# Minimum seed thickness from a 200 mm to a 300 mm wafer: a wrong attempt and its repair

The attempt in section 2 is **wrong**. It applies the thick-film surface-scattering correction to films far thinner than the electron mean free path.

## 1. Premises and uniformity condition

- The seed is a flat, continuous disc of radius $R$, uniform thickness $h\ll R$ and conductivity $\sigma$, contacted round its rim. The current is steady.
- The plating current density is $j=u/\rho$. Here $u$ is a fixed bath potential minus the local seed potential, and $\rho$ is a constant area-specific resistance of interface and bath. The bath carries no lateral current.
- The electrons obey the Boltzmann equation with a spherical Fermi surface, bulk mean free path $\ell$ and bulk conductivity $\sigma_b$. Each surface reflects a fraction $p<1$ specularly and the rest diffusely. No other scattering depends on $h$.

The copper seed is represented by a model metal with assumed values $\sigma_b$ = 6 × 10⁷ S/m, $\ell$ = 40 nm and $p$ = 0.5, in a cell with an assumed $\rho$ = 1 Ω m². All numerical results are the model's. The allowed edge-minus-centre current, as a fraction of the mean, is $\delta$ = 0.1.

The outward sheet current is $\sigma h\,du/dr$. Charge conservation gives

$$\frac1r\frac{d}{dr}\left(r\frac{dj}{dr}\right)=\frac{j}{\lambda^2},\qquad \lambda^2=\sigma h\rho .$$

The solution regular at the centre is $j=j(0)\,I_0(r/\lambda)$, with $I_n$ the modified Bessel functions. With $\xi=R/\lambda$, its area mean is $\bar j=2j(0)I_1(\xi)/\xi$. The nonuniformity is

$$\Delta=\frac{j(R)-j(0)}{\bar j}=\frac{\xi\,[I_0(\xi)-1]}{2I_1(\xi)}\simeq\frac{\xi^2}{4}=\frac{R^2}{4\sigma h\rho}\qquad(\xi\ll1).\tag{1}$$

We take $\delta\ll1$ and use the leading term; at $\xi^2/4=\delta$ the full expression gives 0.0976. Write $F=\sigma/\sigma_b$. The condition $\Delta=\delta$ becomes

$$h_{\min}\,F(h_{\min})=h_b,\qquad h_b=\frac{R^2}{4\sigma_b\rho\,\delta}.\tag{2}$$

So $h_b$ is the minimum thickness without surface scattering: 0.417 nm for the 200 mm wafer and 0.938 nm for the 300 mm wafer.

## 2. The attempt (wrong)

**Step A.** Take the surface-scattering correction, for any thickness, as

$$\frac{1}{F}=1+\frac sh,\qquad s=\frac38(1-p)\,\ell .$$

Here $s$ = 7.50 nm.

**Step B.** Insert this in (2): $h^2-h_bh-h_bs=0$. The positive root is

$$h_{\rm att}=\frac{h_b+\sqrt{h_b^2+4h_bs}}{2}.\tag{3}$$

**Step C.** For $h_b\gg s$, $h_{\rm att}\simeq h_b+s$, which scales as $R^2$. For $h_b\ll s$, $h_{\rm att}\simeq\sqrt{h_bs}$, which scales as $R$.

**Wrong answer.** The seed must grow from 1.99 nm to 3.16 nm, a factor of 1.59, and for still thinner seeds the factor tends to the ratio of the radii, 1.50, with $h_{\min}=\sqrt{h_bs}$.

## 3. The symptom

**The correction exceeds the term it corrects.** On the smaller wafer $h_{\rm att}/\ell$ = 0.0497 and $s/h_{\rm att}$ = 3.77. To first order in $s/h$, step A is the same as $F=1-s/h$. At this thickness that form gives $F$ = −2.77, a negative conductivity. Inserted in (2), it gives $h_b+s$ = 7.92 nm instead of 1.99 nm. Two forms of one first-order result disagree by a factor of 4.0, so that result cannot fix the answer.

**Bulk scattering drops out.** Let $\ell\to\infty$ at fixed $h$ and fixed electron density, so that $\sigma_b/\ell$ is constant. Step A gives a finite limit,

$$\sigma\to\frac{\sigma_b}{\ell}\,\frac{8h}{3(1-p)} .$$

But an electron with direction cosine $\mu$ to the film normal flies a distance $h/\mu$ between surfaces, and $\int d\mu/\mu$ diverges at $\mu=0$. Bulk scattering has to cut off these grazing flights. A factor $\ln(\ell/h)$ is missing.

## 4. The faulty line

The fault is in step A, in the words "for any thickness". The correction is the first term of an expansion for $h\gg\ell$, as section 5 shows.

Steps B and C are correct algebra for a film whose resistivity does follow $1+s/h$. With $s$ from surface scattering, however, $h_b\ll s$ implies $h_{\rm att}\ll s<\ell$. The branch proportional to $R$ therefore lies outside the range of the formula that produced it.

## 5. The mended derivation

Put $\kappa=h/\ell$ and $x=\kappa/\mu$, with $0<\mu\le1$. Follow electrons that leave one surface, and let $z$ be the distance from it. Let $g(z)$ be the field-induced part of their distribution divided by its bulk value. The Boltzmann equation and the reflection condition for two like surfaces are

$$\ell\mu\,\frac{dg}{dz}=1-g,\qquad g(0)=p\,g(h).$$

The solution and its thickness average are

$$g=1-\frac{(1-p)\,e^{-z/\ell\mu}}{1-pe^{-x}},\qquad \bar g=1-\frac{1-p}{x}\,\frac{1-e^{-x}}{1-pe^{-x}} .$$

The in-plane current weights each direction by the square of the velocity component along the field. After averaging over azimuth, the normalised weight is $\tfrac32(1-\mu^2)$. Integrating $\bar g$ with it gives the Fuchs–Sondheimer formula:

$$F(\kappa)=1-\frac{3(1-p)}{2\kappa}\int_0^1\mu(1-\mu^2)\,\frac{1-e^{-\kappa/\mu}}{1-pe^{-\kappa/\mu}}\,d\mu .\tag{4}$$

The mended minimum thickness is $h_{\min}=\kappa\ell$, where

$$\kappa F(\kappa)=h_b/\ell .\tag{5}$$

The fraction $(1-e^{-x})/(1-pe^{-x})$ is concave in $x$ and vanishes at $x=0$. Hence $\bar g$ and $F$ increase with $\kappa$, and (5) has a single root. The fraction lies between 0 and 1, and $\int_0^1\mu(1-\mu^2)\,d\mu=\tfrac14$. Thus $1-s/h<F<1$, and

$$h_b<h_{\min}<h_b+s .$$

**Thick limit, $\kappa\gg1$.** The fraction tends to 1, so $F\simeq1-s/h$. Inverting to first order gives step A. Then $h_{\min}\simeq h_b+s$, in agreement with (3): the $R^2$ law holds for $h_b\gg\ell$.

**Thin limit, $\kappa\ll1-p$ at fixed $p$.** Directions with $\mu\gg\kappa/(1-p)$ have $x\ll1-p$ and

$$\bar g\simeq\frac{1+p}{1-p}\,\frac{\kappa}{2\mu}.$$

Directions with $\mu\lesssim\kappa/(1-p)$ have $\bar g\le1$ and contribute a term of order $\kappa/(1-p)$. As $\kappa\to0$ at fixed $p$, integration gives

$$F=\frac34\,\frac{1+p}{1-p}\,\kappa\left[\ln\frac1\kappa+O(1)\right].$$

This is positive and contains the missing logarithm. As $h_b/\ell\to0$ at fixed $p$, the logarithm dominates the bracket and equation (5) becomes

$$h_{\min}\simeq\sqrt{\frac{4(1-p)\,h_b\,\ell}{3(1+p)\ln(\ell/h_{\min})}}\;\propto\;\frac{R}{\sqrt{\ln(\ell/h_{\min})}} .\tag{6}$$

The logarithm falls as the seed thickens, so $h_{\min}$ grows faster than $R$. In the same limit

$$\frac{h_{\rm att}}{h_{\min}}\simeq\sqrt{\frac{9(1+p)}{32}\ln\frac{\ell}{h_{\min}}},$$

which grows without bound as $h_b/\ell\to0$.

## 6. Size of the error

The mended values come from solving (5) numerically with the full integral (4). Both seeds are thinner than $\ell/10$.

| Quantity | 200 mm | 300 mm | Ratio |
|---|---|---|---|
| $h_b$ (nm) | 0.417 | 0.938 | 2.25 |
| $h_{\rm att}$, wrong (nm) | 1.99 | 3.16 | 1.59 |
| $h_{\min}$, mended (nm) | 1.77 | 2.95 | 1.66 |
| $h_{\rm att}/h_{\min}-1$ (%) | 12 | 7.2 | – |

- **Thickness.** The attempt asks for too much metal on both wafers, because it underestimates the conductivity. At its own thickness on the smaller wafer it uses $F$ = 0.210, where (4) gives 0.252.
- **Scaling.** The attempt underestimates the growth with wafer size. Writing the ratio as $(R_2/R_1)^n$, with $R_1$ and $R_2$ the two radii, it gives $n$ = 1.14; the mended value is $n$ = 1.26.
- **Transfer.** Start from the correct seed for the smaller wafer and scale it by the attempt's factor. The result is 2.82 nm on the larger wafer. The full expression in (1) then gives $\Delta$ = 0.105, above the allowed 0.1.
- **Dependence on $p$.** With $p=0$ and the other parameters unchanged, the attempt is too thick by 2.8 % on the smaller wafer and too thin by 0.85 % on the larger. The curves $F(\kappa)$ of step A and of (4) then cross between the two seed thicknesses. Agreement at such a crossing does not carry over to the scaling: the thickness ratio is 1.56 in the attempt and 1.62 from (5).

How far off is the attempt at other seed thicknesses? The plot shows $h_{\rm att}/h_{\min}-1$ against $h_{\min}/\ell$ for $p$ = 0.5 and $p=0$, with (3) and (5) taken at the same $h_b$ and the seeds of the two wafers marked for $p$ = 0.5. Both errors vanish for $h_{\min}\gg\ell$ and keep growing in the thinnest films, where the logarithm is missing; the zero of the $p=0$ curve, between that case's two seeds at $h_{\min}/\ell$ = 0.066 and 0.11, is only a change of sign.

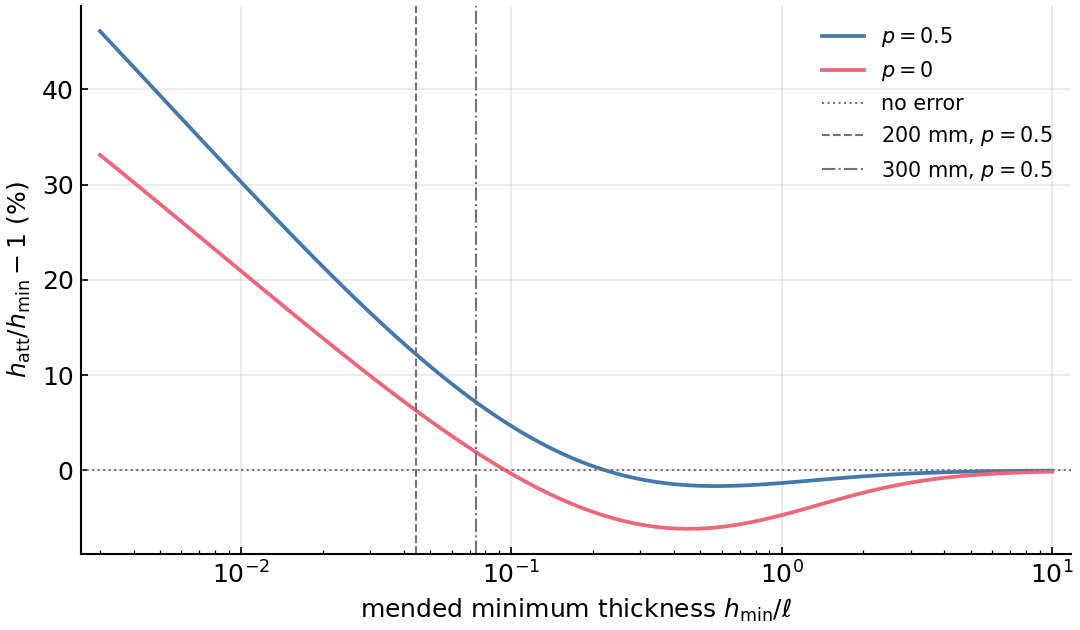

